# The Hubbard U from linear response

The temperature is zero, and the nuclei and the total number of electrons are fixed. $E[\hat\rho]$ is a Kohn–Sham energy functional, written in terms of the one-particle density matrix $\hat\rho$ with spin components $\hat\rho_\sigma$. Each site $I$ carries a shell of fixed orthonormal orbitals $\varphi_{Im}$, five for a d shell. The occupation matrix and the occupation of the shell are

$$n^{I\sigma}_{mm'}=\langle\varphi_{Im}|\hat\rho_\sigma|\varphi_{Im'}\rangle,\qquad n_I=\sum_\sigma \mathrm{Tr}\,\mathbf n^{I\sigma}.$$

The eigenvalues of $\mathbf n^{I\sigma}$ lie between 0 and 1. The states outside the shells form a reservoir with which the shells can exchange electrons. Every $U$ below refers to the chosen orbitals.

## Problem 1. The curvature of the constrained energy

Let $E(n)$ be the lowest energy at prescribed occupations $n=(n_1,n_2,\dots)$. Shift the levels of shell $I$ by an energy $\alpha_I$ and define

$$F(\alpha)=\min_{\hat\rho}\Big\{E[\hat\rho]+\sum_I\alpha_I n_I[\hat\rho]\Big\},\qquad \chi_{IJ}=\frac{\partial n_I}{\partial\alpha_J}.$$

Assume that near $\alpha=0$ the minimiser is unique and varies smoothly, and that the matrix $\chi$ is invertible. Express the second derivatives of $E(n)$ through $\chi$.

**Solution.** The expression in braces is stationary at its minimum, so the change of $\hat\rho$ drops out of the first derivative:

$$\frac{\partial F}{\partial\alpha_I}=n_I,\qquad \frac{\partial^2F}{\partial\alpha_I\,\partial\alpha_J}=\chi_{IJ}.$$

Hence $\chi$ is symmetric.

> **Predict.** Does raising a level fill it or empty it? What sign must then stand between $\chi^{-1}$ and the curvature of $E(n)$?

$F$ is a minimum over functions linear in $\alpha$, so it is concave. Being invertible, $\chi$ is therefore negative definite, and raising a level empties it.

Among all states with the same occupations, the added term $\sum_I\alpha_In_I$ has the same value. The state that minimises the braces therefore also minimises $E[\hat\rho]$ at its own occupations, which gives the Legendre transformation

$$E(n)=F(\alpha)-\sum_I\alpha_I n_I,\qquad \alpha=\alpha(n).$$

On differentiating with respect to $n_I$, the terms containing $\partial\alpha_J/\partial n_I$ cancel because $\partial F/\partial\alpha_J=n_J$. What remains is

$$\frac{\partial E}{\partial n_I}=-\alpha_I,\qquad \frac{\partial^2E}{\partial n_I\,\partial n_J}=-(\chi^{-1})_{IJ}. \tag{1}$$

The curvature is positive. The element $-(\chi^{-1})_{II}$ is the curvature with the other occupations held fixed. If they relax instead, their $\alpha_J$ stay zero, $\delta n_I=\chi_{II}\alpha_I$, and the curvature is $-1/\chi_{II}$. To hold the other shells fixed, invert the matrix first and take the diagonal element afterwards.

## Problem 2. Curvature without interaction

One electron occupies a localised orbital coupled by a hopping energy $t>0$ to a reservoir orbital of equal energy. With the shift $\alpha$ on the localised orbital,

$$H=\begin{pmatrix}\alpha&-t\\-t&0\end{pmatrix}.$$

Find the response $\chi_0$ at $\alpha=0$ and the constrained energy $E_0(n)$, and check Eq. (1).

> **Predict.** There is no interaction in $H$. Is $E_0(n)$ a straight line?

**Solution.** The lower eigenvalue and its derivative are

$$F_0=\frac\alpha2-\sqrt{\frac{\alpha^2}{4}+t^2},\qquad n=\frac12-\frac{\alpha}{2\sqrt{\alpha^2+4t^2}},$$

so $\chi_0=-1/(4t)$ at $\alpha=0$. The lowest state with occupation $n$ has the amplitudes $\sqrt n$ and $\sqrt{1-n}$. Its energy without the shift is

$$E_0(n)=-2t\sqrt{n(1-n)},\qquad E_0''(\tfrac12)=4t=-\frac1{\chi_0},$$

in agreement with Eq. (1). The line is curved: forcing the occupation away from $\tfrac12$ costs hybridisation energy. The full curvature thus contains a part that is present without any interaction.

## Problem 3. Subtracting the non-interacting curvature

Define a reference system of independent electrons that move in the Kohn–Sham potential of the unperturbed ground state, held frozen. Let $\chi_0$ be its response to the $\alpha_J$ at fixed total electron number, under the premises of Problem 1. Form the difference of the two curvatures. Then evaluate it for an interaction energy $W(n)$ that depends on the state through the shell occupations alone.

**Solution.** At $\alpha=0$ the reference system has the same occupations as the interacting one, and by Eq. (1) its curvature is $-\chi_0^{-1}$. The difference defines the linear-response $U$ of Cococcioni and de Gironcoli:

$$\boxed{U_I=\frac{\partial^2E}{\partial n_I^2}-\frac{\partial^2E_0}{\partial n_I^2}=\big(\chi_0^{-1}-\chi^{-1}\big)_{II}} \tag{2}$$

One perturbed site $J$ supplies column $J$ of both matrices. The occupation changes in the frozen potential give $\chi_0$, and those after self-consistency is restored give $\chi$.

> **Predict.** Put $f_{IJ}=\partial^2W/\partial n_I\partial n_J$. How much of the hopping survives in Eq. (2)?

The Kohn–Sham electrons respond to the applied shift plus the induced change $f\,\delta n$ of the interaction potential. To first order,

$$\delta n=\chi_0(\alpha+f\,\delta n).$$

Multiply by $\chi_0^{-1}$ and insert $\alpha=\chi^{-1}\delta n$. Since $\delta n$ is arbitrary,

$$\chi_0^{-1}-\chi^{-1}=f.$$

The hopping has dropped out, and $U_I=f_{II}$. For example, adding $W=\tfrac12f\,(n-\tfrac12)^2$ with $f>0$ to Problem 2 gives the curvature $4t+f$. Then $\chi=-1/(4t+f)$, and Eq. (2) returns $-4t+(4t+f)=f$.

## Problem 4. The term that cancels the curvature

Take a shell that exchanges electrons with the reservoir but does not hybridise with it. Let the functional give it the energy

$$E(n)=A+Bn+\tfrac12Un^2$$

with constants $A$, $B$ and $U>0$, and accept these energies at integer $n$. Find the correction at fractional occupation, write it in a form independent of the orbital basis, and find its effect on the levels.

**Solution.** Without hybridisation, a fractional occupation is a statistical mixture of states with integer occupations, and its energy is their weighted mean. The integer energies are convex in $n$. The lowest mixture with $n=k+\lambda$, where $k$ is an integer and $0\le\lambda\le1$, therefore combines $k$ and $k+1$.

> **Predict.** The required energy is a chord of the parabola. Where does the correction vanish, and where is it largest?

The constant and linear terms cancel between chord and parabola, leaving

$$(1-\lambda)E(k)+\lambda E(k+1)-E(k+\lambda)=\frac U2\,\lambda(1-\lambda).$$

This vanishes at the integers and peaks at $U/8$ for $\lambda=\tfrac12$.

Let $\lambda_i$ be the eigenvalues of the occupation matrices of both spins. If the orbitals fill one at a time, one eigenvalue equals $\lambda$ and the others are 0 or 1, so the correction equals $\tfrac U2\sum_i\lambda_i(1-\lambda_i)$. This sum is a trace. We adopt it as the correction for arbitrary occupation matrices and sum over sites:

$$E_U=\sum_{I,\sigma}\frac{U_I}{2}\,\mathrm{Tr}\big[\mathbf n^{I\sigma}(1-\mathbf n^{I\sigma})\big]. \tag{3}$$

For one shell, with $n=\sum_i\lambda_i$,

$$\frac U2n^2+\frac U2\sum_i\lambda_i(1-\lambda_i)=\frac U2n+U\sum_{i<j}\lambda_i\lambda_j.$$

Each term $\lambda_i^2$, the interaction of an orbital with itself, has gone, and the interaction between different orbitals remains. Equation (3) thus cancels the curvature $U$ when the added charge enters one orbital. If the charge is shared equally among $r$ orbitals, Eq. (3) contributes $-U/r$ and the curvature $U(1-1/r)$ remains.

> **Predict.** Which way does Eq. (3) move a full level, and which way an empty one?

At fixed $U_I$, the variation of Eq. (3) is $\delta E_U=\sum_{I,\sigma}\mathrm{Tr}[\mathbf V^{I\sigma}\delta\mathbf n^{I\sigma}]$, with the potential

$$\mathbf V^{I\sigma}=U_I\big(\tfrac12-\mathbf n^{I\sigma}\big). \tag{4}$$

An eigenorbital of the occupation matrix is shifted by $U_I(\tfrac12-\lambda_i)$. A full level drops by $U_I/2$ and an empty level rises by $U_I/2$, so the correction separates them by $U_I$.

## Problem 5. Screening on the bcc lattice

Now let the reservoir interact too. A periodic supercell contains $N$ sites of a bcc lattice with cubic lattice constant $a$. Let $x_I$ be the change of the d occupation at site $I$, and $y_I$ that of an itinerant s band. Fourier components are defined by $x_I=N^{-1/2}\sum_{\mathbf q}x_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_I}$. The model energy, expanded about the ground state, is

$$\delta E=\sum_I\Big[\frac{x_I^2}{2D}+\frac{y_I^2}{2S}\Big]+\frac\Delta2\sum_Ix_I^2+\frac12\sum_{\mathbf q\ne0}v(\mathbf q)\,|x_{\mathbf q}+y_{\mathbf q}|^2,$$

subject to $\sum_I(x_I+y_I)=0$. The first sum is the energy of the non-interacting reference system, with d and s densities of states $D$ and $S$ per site, both spins included. The second is an extra on-site repulsion among d electrons. The third is the Coulomb energy, for which we take

$$v(\mathbf q)=\frac{v_0}{1-\gamma_{\mathbf q}},\qquad \gamma_{\mathbf q}=\cos\frac{q_xa}{2}\cos\frac{q_ya}{2}\cos\frac{q_za}{2}.$$

The positive quantities $a$, $D$, $S$ and $\Delta$ are assumed parameters of the model. Fix $v_0$ from Coulomb's law in SI units, and find the eigenvalues $\mathcal U(\mathbf q)$ of $\chi_0^{-1}-\chi^{-1}$ for the d shells.

**Solution.** For small $q$, $1-\gamma_{\mathbf q}\to q^2a^2/8$. The Coulomb interaction on a lattice with volume $\Omega=a^3/2$ per site tends to $e^2/(\varepsilon_0\Omega q^2)$. Matching the two gives

$$v_0=\frac{e^2}{4\varepsilon_0a}.$$

Different wave vectors decouple, so $\chi$ and $\chi_0$ are diagonal in $\mathbf q$. By Eq. (1), the eigenvalues of $-\chi^{-1}$ are the curvatures in $x_{\mathbf q}$ after the energy has been minimised over the unconstrained $y_{\mathbf q}$.

> **Predict.** The interaction $v(\mathbf q)$ diverges as $q\to0$. Does the curvature diverge with it?

For $\mathbf q\ne0$ the minimum lies at $y_{\mathbf q}=-Sv\,x_{\mathbf q}/(1+Sv)$. Substituting this value,

$$\frac{|y_{\mathbf q}|^2}{S}+v\,|x_{\mathbf q}+y_{\mathbf q}|^2=\frac{v}{1+Sv}\,|x_{\mathbf q}|^2=\frac{v_0}{z-\gamma_{\mathbf q}}\,|x_{\mathbf q}|^2,\qquad z=1+Sv_0.$$

The s electrons screen the d charge, and the coefficient tends to the finite value $v_0/(z-1)=1/S$. In the reference system the minimum lies at $y_{\mathbf q}=0$. Thus, for $\mathbf q\ne0$,

$$-\chi^{-1}(\mathbf q)=\frac1D+\Delta+\frac{v_0}{z-\gamma_{\mathbf q}},\qquad -\chi_0^{-1}(\mathbf q)=\frac1D.$$

> **Predict.** At $\mathbf q=0$ the electron number is conserved. Which of these two curvatures jumps?

Conservation forces $y_0=-x_0$ in both systems, so

$$-\chi^{-1}(0)=\frac1D+\Delta+\frac1S,\qquad -\chi_0^{-1}(0)=\frac1D+\frac1S.$$

The interacting curvature equals its limit for $q\to0$, but the non-interacting one jumps by $1/S$. In the reference system a modulated shift moves charge between d shells, whereas a uniform shift has to move it into the s band. Subtraction gives

$$\mathcal U(\mathbf q)=\Delta+\frac{v_0}{z-\gamma_{\mathbf q}}\quad(\mathbf q\ne0),\qquad \mathcal U(0)=\Delta. \tag{5}$$

The d density of states has cancelled. The screening by the s band remains, so Eq. (2) yields a screened interaction.

## Problem 6. Dependence on the supercell

The supercell consists of $L\times L\times L$ cubic cells and has $N=2L^3$ sites. Find the value $U^{(L)}$ of Eq. (2), its limit $U^{(\infty)}$, and a rule for extrapolating from two supercells.

**Solution.** The distinct wave vectors are $\mathbf q=(2\pi/La)(h_1,h_2,h_3)$, with integers $0\le h_1<2L$ and $0\le h_2,h_3<L$. A diagonal element of a translation-invariant matrix is the mean of its eigenvalues. With

$$g_L=\frac1N\sum_{\mathbf q}\frac{1}{z-\gamma_{\mathbf q}},$$

where the sum includes $\mathbf q=0$, Problem 5 gives

$$-(\chi^{-1})_{II}=\frac1D+\Delta+v_0g_L,\qquad -(\chi_0^{-1})_{II}=\frac1D+\frac1{NS},$$

$$U^{(L)}=\Delta+v_0g_L-\frac1{NS}. \tag{6}$$

> **Predict.** Both $g_L$ and the last term depend on the size of the cell. Which approaches its limit more slowly?

Since $z>1$ and $|\gamma_{\mathbf q}|\le1$, we can expand

$$g_L=\frac1z\sum_{p=0}^\infty\frac{P_p}{z^p},\qquad P_p=\frac1N\sum_{\mathbf q}\gamma_{\mathbf q}^{\,p}.$$

Now $\gamma_{\mathbf q}$ is the mean of $e^{i\mathbf q\cdot\boldsymbol\delta}$ over the eight neighbour vectors $\boldsymbol\delta=\tfrac a2(\pm1,\pm1,\pm1)$. The mean of $e^{i\mathbf q\cdot\mathbf R}$ over $\mathbf q$ is 1 if the lattice vector $\mathbf R$ is a supercell translation and 0 otherwise. So $P_p$ is the probability that a random walk of $p$ nearest-neighbour steps ends at its starting site or at a periodic image of it. It vanishes for odd $p$, because such a walk ends on the other cubic sublattice.

In the infinite lattice there are no images. The three coordinates perform independent walks, so $P_{2j}=\big[\binom{2j}{j}4^{-j}\big]^3$. Clausen's identity sums the resulting series:

$$U^{(\infty)}=\Delta+\frac{v_0}{z}\Big[\frac2\pi K(\kappa)\Big]^2,\qquad \kappa=\frac{1-\sqrt{1-z^{-2}}}{2}, \tag{7}$$

where $K(\kappa)=\int_0^{\pi/2}(1-\kappa\sin^2\theta)^{-1/2}\,d\theta$.

In the supercell a walk needs at least $2L$ steps to reach an image. The images therefore add a probability between 0 and 1 to each even term with $p\ge2L$. Bounding their contribution $R_L$ by a geometric series gives

$$U^{(L)}=U^{(\infty)}-\frac1{NS}+R_L,\qquad 0\le R_L\le\frac{v_0\,z^{1-2L}}{z^2-1}. \tag{8}$$

The image term falls at least exponentially with $L$, so the $1/N$ term is the slower one. Two supercells with $N$ and $N'$ sites eliminate it:

$$U_{\rm ex}=\frac{N'U^{(L')}-NU^{(L)}}{N'-N}=U^{(\infty)}+\frac{N'R_{L'}-NR_L}{N'-N}. \tag{9}$$

The middle expression is the intercept at $1/N=0$ of the straight line through the two points. It can be evaluated without knowing $S$.

## Problem 7. Supercell extrapolation for a model of bcc iron

Represent bcc Fe by the model of Problem 5 with the assumed values $a$ = 0.3 nm, $D$ = 2 eV⁻¹, $S$ = 0.4 eV⁻¹ and $\Delta$ = 0.5 eV. The resulting energies are those of this model. Find $U^{(L)}$ for $L=1$ to 4, extrapolate, and compare with Eq. (7).

**Solution.** The parameters give $v_0$ = 15.08 eV and $z$ = 7.032.

For $L=1$ the two wave vectors have $\gamma=1$ and $\gamma=-1$. For $L=2$ there are, besides these, 14 wave vectors with $\gamma=0$. Averaging Eq. (5) gives

$$U^{(1)}=\Delta+\frac{v_0}{2(z+1)},\qquad U^{(2)}=\Delta+\frac1{16}\Big[\frac{14\,v_0}{z}+\frac{v_0}{z+1}\Big].$$

The larger cells follow from Eq. (6), and $R_L$ from Eqs. (7) and (8). All energies in the table are in eV.

| $L$ | $N$ | $-(\chi^{-1})_{II}$ | $-(\chi_0^{-1})_{II}$ | $U^{(L)}$ | $R_L$ |
|---|---|---|---|---|---|
| 1 | 2 | 3.189 | 1.750 | 1.439 | 0.039 |
| 2 | 16 | 3.150 | 0.656 | 2.494 | 6.5 × 10⁻⁵ |
| 3 | 54 | 3.150 | 0.546 | 2.604 | 1.9 × 10⁻⁷ |
| 4 | 128 | 3.150 | 0.520 | 2.630 | 6.8 × 10⁻¹⁰ |

The values of $U^{(L)}$ rise with the cell size, and most of the change comes from the non-interacting curvature.

> **Predict.** Which lies closer to the limit: the value for the largest cell, or the extrapolation from the two smallest?

Equation (7) gives $U^{(\infty)}$ = 2.650 eV. The cell with $L=4$ falls short of it by 20 meV. Equation (9) with $L=1$ and 2 gives 2.644 eV, which is short by 5.5 meV and is therefore closer. With $L=2$ and 3 it gives 2.650 eV, short by 0.027 meV.

The four values $U^{(L)}$, plotted against $1/N$ at fixed $a$ = 0.3 nm, $S$ = 0.4 eV⁻¹ and $\Delta$ = 0.5 eV, lie close to the straight line $U^{(\infty)}-1/(NS)$ of Eq. (8). Only the smallest cell, at $1/N=\tfrac12$, lies visibly above it, by the image term $R_1$ = 39 meV. This is why a line through just two points meets $1/N=0$ so near the limit $U^{(\infty)}$.

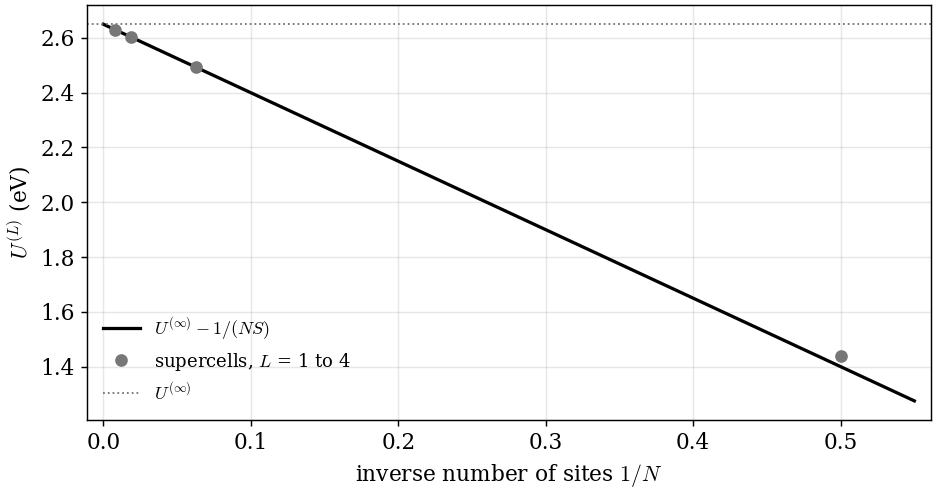

Two further values separate the effects that enter this result. Omitting the subtraction of Problem 3 would leave the curvature $U^{(\infty)}+1/D$ = 3.15 eV. Removing the s screening, by putting $z=1$ in Eq. (7), would give 21.5 eV.

## Problem 8. The corrected d levels of the iron model

The compiled spin moment of bcc Fe is 2.13 $\mu_B$ per atom (Ekholm 2018). Assign it entirely to the d shell, with one $\mu_B$ per unpaired electron, so that it fixes $M=n_\uparrow-n_\downarrow$. Assume a d occupation $n_d$ = 7, with the five orbitals of each spin equally filled. Using $U=U^{(\infty)}$, evaluate Eqs. (3) and (4) at these occupations.

> **Predict.** Does the correction move the two spin directions apart by the whole of $U$?

**Solution.** The eigenvalues of the occupation matrices are

$$\lambda_\uparrow=\frac{n_d+M}{10},\qquad \lambda_\downarrow=\frac{n_d-M}{10},$$

which gives $\lambda_\uparrow$ = 0.913 and $\lambda_\downarrow$ = 0.487. By Eq. (3) the correction to the energy per atom is

$$E_U=\frac{5U}{2}\big[\lambda_\uparrow(1-\lambda_\uparrow)+\lambda_\downarrow(1-\lambda_\downarrow)\big],$$

or 2.18 eV. By Eq. (4) the majority levels shift by -1.09 eV and the minority levels by 0.03 eV. The added spin splitting is

$$U(\lambda_\uparrow-\lambda_\downarrow)=\frac{UM}{5},$$

in which the assumed $n_d$ has cancelled. With iron's moment and the model's $U$ of 2.65 eV, this is 1.13 eV. It is the fraction 0.426 of the separation $U$ that Eq. (4) opens between a full and an empty level.